\section*{Question}

A Ge-on-insulator pMOSFET has an undoped body of thickness $t$. The readings below were made up for this exercise and rounded as data are. At 300 K, $U=-V_T$ is:

\begin{center}
\begin{tabular}{lccc}
$t$ (nm) & 3.5 & 4.0 & 4.5\\
$U$ (mV) & 354 & 317 & 293
\end{tabular}
\end{center}

Each $U$ has an independent standard error $u=1$ mV. At $t=4.0$ nm, thickness variation gives square channels of side $L=40$ nm a threshold standard deviation $\sigma_V=2.4\pm0.1$ mV. The thickness correlation length is $\Lambda=5.0\pm0.5$ nm. Values of $t$ and $L$ carry no error.

Infer the hole confinement mass $m$ and the local rms thickness deviation $s$, with standard errors.

\section*{Solution}

\textbf{1. Model.} Take hard walls, one parabolic hole band and occupation of the lowest subband alone. The body potential is uniform and follows the gate voltage one for one. Threshold is a fixed sheet hole density $p$. With $\phi$ the Fermi level minus the valence band edge at zero gate voltage, and $D$ the thickness-independent two-dimensional density of states,
\begin{equation}
p=Dk_BT\ln\left[1+e^{(qU-\phi-E_0)/k_BT}\right],\qquad E_0=\frac{\pi^2\hbar^2}{2mt^2}.
\end{equation}
Fixed $p$ fixes $qU-E_0$, so
\begin{equation}
U=U_0+\frac{B}{t^2},\quad B=\frac{\pi^2\hbar^2}{2qm},\quad
\frac{dU}{dt}=-\frac{\pi^2\hbar^2}{qmt^3}.
\end{equation}
Since $V_T=-U$, $dV_T/dt$ is positive in this p-channel device.

Classical volume inversion has $p\propto t\,e^{(qU-\phi)/k_BT}$, hence $dU/dt=-k_BT/(qt)$. Between the end thicknesses it predicts a drop in $U$ of 6.50 mV. The data give 61.0 mV, which is 39 standard errors more, so the classical model is rejected.

\textbf{2. Mass.} With $x_i=1/t_i^2$, least squares gives
\begin{equation}
B=\frac{\sum_i(x_i-\bar x)U_i}{\sum_i(x_i-\bar x)^2},\qquad
u_B=\frac{u}{\sqrt{\sum_i(x_i-\bar x)^2}}.
\end{equation}
Thus $B=1.89\pm0.04$ V\,nm$^2$. All residuals are smaller than $u$. Because $m\propto1/B$, to first order $u_m/m=u_B/B$:
\begin{equation}
m=(0.198\pm0.005)\,m_e .
\end{equation}
Check: in the thickest body the second level, at $4E_0$, has Boltzmann occupation $e^{-10.9}$ relative to the first, consistent with the one-subband premise.

Does confinement or classical volume inversion account for the measured change of $U$ with thickness? The plot shows the readings at 300 K with the fitted $U_0+B/t^2$ and the classical law, whose free additive constant is set to match the reading at $t=4.0$ nm. The confinement curve follows all three readings, whereas the classical curve is much too flat.

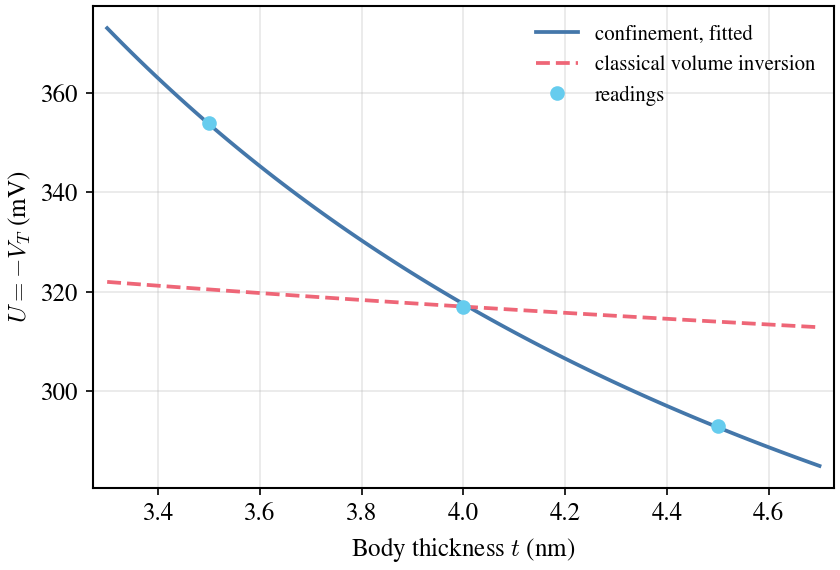

\textbf{3. Sensitivity.} At $t=4.0$ nm,
\begin{equation}
\left|\frac{dV_T}{dt}\right|=\frac{2B}{t^3}=59.2\pm1.4\ \mathrm{mV/nm}.
\end{equation}

\textbf{4. Roughness.} Take the device threshold as the area mean of the local threshold, linear in the thickness deviation, whose covariance at separation $r$ is $s^2e^{-r^2/\Lambda^2}$. The covariance factorises along the two sides, so the area-mean thickness has standard deviation $sf$, where $a=\Lambda/L$ and
\begin{equation}
f=\int_0^1\!\!\int_0^1 e^{-(y-z)^2/a^2}\,dy\,dz
=\sqrt{\pi}\,a\,\mathrm{erf}\frac1a-a^2\left(1-e^{-1/a^2}\right).
\end{equation}
Here $f=0.206$. Therefore
\begin{equation}
\sigma_V=\frac{2B}{t^3}\,sf,\qquad s=\frac{\sigma_Vt^3}{2Bf}.
\end{equation}

\textbf{5. Error in $s$.} Differentiating $\ln s$, with independent errors in $\sigma_V$, $B$ and $\Lambda$,
\begin{equation}
\left(\frac{u_s}{s}\right)^2=\left(\frac{u_\sigma}{\sigma_V}\right)^2+\left(\frac{u_B}{B}\right)^2+\left(\kappa\frac{u_\Lambda}{\Lambda}\right)^2,
\end{equation}
\begin{equation}
\kappa=\frac{d\ln f}{d\ln a}=1-\frac{a^2(1-e^{-1/a^2})}{f}=0.924.
\end{equation}
The three relative errors are 4.2\%, 2.3\% and 9.2\%; the correlation length contributes most. The result is
\begin{equation}
s=0.197\pm0.020\ \mathrm{nm}.
\end{equation}